# Groove cut by a loaded spherical abrasive: solution key

## Question (20 marks)

A rigid sphere of radius $R$ is pressed with load $F$ on a flat, rigid, perfectly plastic film of hardness $H$ and slides along it at speed $V$. The film supports the sphere on its front half only.

1. Derive the cross-sectional area $A$ of a shallow groove from a force balance and the shape of the groove. (6 marks)
2. Derive $A$ again from plastic work and the volume swept by the curved front face. (8 marks)
3. State what each route assumes. (3 marks)
4. Evaluate the groove and the volume removal rate for a silica grain on copper, with $R$ = 50 nm, $F$ = 100 nN and $V$ = 1 m/s. Take an assumed film hardness of 2 GPa. (3 marks)

**Answer to be reached:**

$$A=\frac{2}{3R}\left(\frac{2F}{\pi H}\right)^{3/2},\qquad \dot{\mathcal V}=AV ,$$

where the rate $\dot{\mathcal V}$ holds if all displaced material leaves the film.

## Conventions

The origin is the centre of the sphere. The $x$ axis points in the sliding direction, $y$ across the groove and $z$ upward, away from the film. The load $F$ is counted positive downward.

The undisturbed film surface cuts the sphere in a circle of radius $a<R$, so it lies at $z=-\sqrt{R^2-a^2}$. The front half is $x>0$. The groove area $A$ is measured below the undisturbed surface, in a plane perpendicular to $x$. "Shallow" means that $A$ is taken to leading order in $a/R$.

## Part 1. Force balance and groove profile

**Step 1: the load fixes the contact radius (3 marks).** Let the film press on the front face with a uniform normal pressure $H$ and no shear traction. An element $dS$ whose normal makes an angle $\theta$ with the downward vertical feels an upward force $H\cos\theta\,dS$. Since $\cos\theta\,dS$ is the projection $dx\,dy$ of the element on the film plane, the total upward force is $H$ times the projected contact area.

The projected contact is the half disc $x>0$, $x^2+y^2<a^2$, of area $\pi a^2/2$. Vertical equilibrium gives

$$F=\frac{\pi a^2}{2}H,\qquad a^2=\frac{2F}{\pi H}.$$

**Step 2: the profile left behind (2 marks).** At a given $y$, the sphere reaches deepest at $x=0$. The rigid-plastic film does not spring back, so the groove keeps the profile of that slice. Its depth below the undisturbed surface is

$$d(y)=\sqrt{R^2-y^2}-\sqrt{R^2-a^2},\qquad |y|\le a .$$

Expanding both roots to leading order in $a/R$ gives

$$d(y)=\frac{a^2-y^2}{2R}.$$

The greatest depth is therefore $\delta=a^2/(2R)$.

**Step 3: the area (1 mark).** Integration across the groove yields

$$A=\int_{-a}^{a}\frac{a^2-y^2}{2R}\,dy=\frac{1}{2R}\left(2a^3-\frac{2a^3}{3}\right)=\frac{2a^3}{3R}.$$

Inserting $a=(2F/\pi H)^{1/2}$ from Step 1 gives

$$A=\frac{2}{3R}\left(\frac{2F}{\pi H}\right)^{3/2}.$$

**Marking check.** A script that supports the sphere on the full disc obtains $a^2=F/(\pi H)$. Its area is then the correct one multiplied by $2^{-3/2}$, or 0.354.

## Part 2. Plastic work and swept volume

This route treats $H$ as the plastic work spent per unit volume swept by the sphere. It uses two small displacements of the sphere from the same sliding configuration: a sinking displacement, which gives the load, and a forward displacement, which gives the groove area.

**Step 1: describe the front face (1 mark).** Let $\theta$ be the polar angle from the downward vertical and $\varphi$ the azimuth from the $x$ axis. The outward normal and the surface element are

$$\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ -\cos\theta),\qquad dS=R^2\sin\theta\,d\theta\,d\varphi .$$

The front contact face covers $0<\theta<\theta_0$ and $-\pi/2<\varphi<\pi/2$, with $\sin\theta_0=a/R$. A small displacement $\mathbf u$ sweeps the volume $\int\mathbf u\cdot\mathbf n\,dS$ to first order.

**Step 2: sink the sphere by $w$ (3 marks).** Here $\mathbf u=(0,0,-w)$, and the front face sweeps

$$\Omega_w=wR^2\int_{-\pi/2}^{\pi/2}d\varphi\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta=\frac{\pi}{2}\,wR^2\sin^2\theta_0 .$$

The rear half adds nothing at first order. At a distance $|x|$ behind the centre, the vertical gap between sphere and groove floor is

$$\sqrt{R^2-y^2}-\sqrt{R^2-y^2-x^2}\ \ge\ \frac{x^2}{2R}.$$

Sinking by $w$ therefore closes the gap no farther back than $\sqrt{2Rw}$. Beside the groove, the enlarged circle of intersection with the film surface has radius $a'$, where

$$a'^2-a^2=2w\sqrt{R^2-a^2}-w^2\le 2Rw .$$

The same limit on $|x|$ holds there. The rear volume is thus at most $2a'w\sqrt{2Rw}$, which is of order $w^{3/2}$ and vanishes faster than $w$.

The load does the work $Fw$. Equating this to $H\Omega_w$ and dividing by $w$ gives

$$F=\frac{\pi}{2}HR^2\sin^2\theta_0,\qquad s\equiv\sin\theta_0=\sqrt{\frac{2F}{\pi HR^2}} .$$

**Step 3: advance the sphere by $u$ (2 marks).** Now $\mathbf u=(u,0,0)$. The rear half moves away from the groove floor and sweeps no film. The front face sweeps

$$\Omega_u=uR^2\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi\int_0^{\theta_0}\sin^2\theta\,d\theta=uR^2(\theta_0-\sin\theta_0\cos\theta_0).$$

In steady sliding, the volume swept per unit length is the groove area:

$$A=\frac{\Omega_u}{u}=R^2\left(\arcsin s-s\sqrt{1-s^2}\right).$$

No small-depth expansion has been used so far.

**Step 4: take the shallow limit (2 marks).** Differentiating the bracket gives

$$\frac{d}{ds}\left(\arcsin s-s\sqrt{1-s^2}\right)=\frac{2s^2}{\sqrt{1-s^2}}=2s^2+s^4+\dots$$

The bracket vanishes at $s=0$, so integration gives

$$A=\frac{2}{3}R^2s^3\left(1+\frac{3}{10}s^2+\dots\right).$$

The leading term is

$$A=\frac23R^2\left(\frac{2F}{\pi HR^2}\right)^{3/2}=\frac{2}{3R}\left(\frac{2F}{\pi H}\right)^{3/2},$$

in agreement with Part 1.

The derivative also bounds the error of the shallow formula. For $0<u'<s$ the factor $1/\sqrt{1-u'^2}$ lies between $1$ and $1/\sqrt{1-s^2}$. The area before expansion therefore lies between the shallow value and the shallow value divided by $\sqrt{1-s^2}$.

The groove area before expansion, divided by the shallow value $\frac23R^2s^3$, is plotted against $s=a/R$ together with its two bounds; this ratio depends on $s$ alone. It stays close to one for small $s$ and rises steadily as the contact widens, so the shallow formula increasingly underestimates the area. At $s$ = 0.5 the area before expansion is larger by 8.7 %.

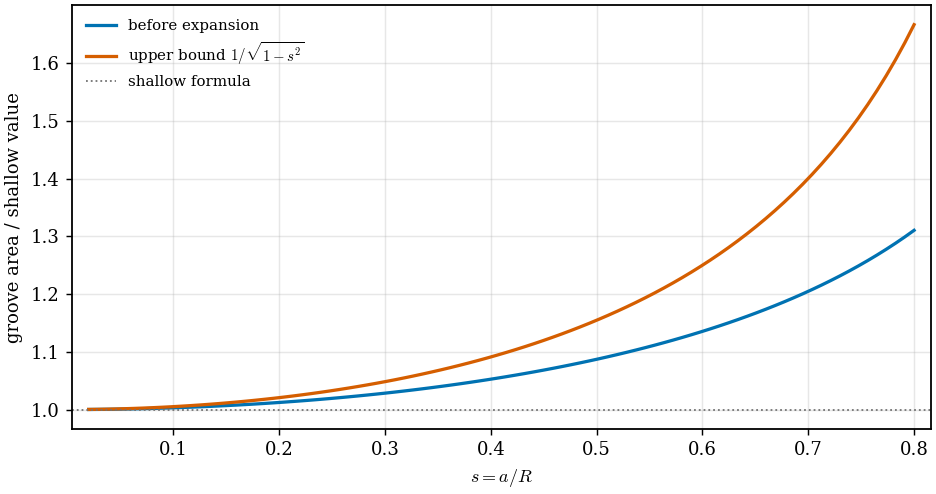

## Part 3. What each route assumes

**Common to both routes (1 mark).**

- The sphere is rigid, and the film is rigid and perfectly plastic with one constant hardness.
- The film ahead of the sphere is flat, with no pile-up or sink-in at the contact edge. The contact edge is then the front half of the circle of radius $a$.
- The motion is steady, and the groove keeps the shape that the sphere gives it.
- The final formula is the leading term in $a/R$.

**Part 1 (1 mark).** The film exerts a uniform normal pressure $H$ on the front face, without shear traction. The load follows from vertical equilibrium. The area follows from the deepest slice of the sphere, with its circular profile replaced by a parabola.

**Part 2 (1 mark).** Plastic work equals $H$ times the swept volume, and the work of the load in a small sinking displacement supplies this work. The area follows from the volume swept in a forward displacement. The circular shape is retained until the final expansion.

The two mechanical premises are compatible: a uniform normal pressure $H$ does work $H\int\mathbf u\cdot\mathbf n\,dS$ against a small displacement, which is $H$ times the swept volume.

**The removal rate** needs one further premise. During a time $t$ the sphere travels $Vt$ and displaces the volume $AVt$. If all of it leaves the film, the removal rate is $AV$. If a fraction $\eta$ leaves and the rest stays on the film, the rate is $\eta AV$.

## Part 4. Numerical values

The silica grain is represented by the rigid sphere and the copper by the plastic film. Because the hardness is assumed, the results belong to this model.

**Contact and depth (1 mark).**

$$a=\sqrt{\frac{2F}{\pi H}},\qquad \delta=\frac{a^2}{2R}$$

The contact radius is 5.64 nm and the groove depth is 0.318 nm. The ratio $s=a/R$ is 0.113.

**Groove area (1 mark).** The shallow formula gives $A$ = 2.394 nm². The expression from Part 2 before expansion gives 2.404 nm², which is larger by 0.38 %.

**Removal rate (1 mark).** If all displaced material leaves, one grain removes

$$\dot{\mathcal V}=AV,$$

which is 2.39 × 10⁹ nm³/s.

**Scaling check.** At fixed $R$, $H$ and $V$, doubling the load multiplies both $A$ and the removal rate by $2^{3/2}$, or 2.83. At fixed $F$, $H$ and $V$, doubling the radius halves both: the contact radius $a$ stays the same, while the depth $a^2/(2R)$ is halved.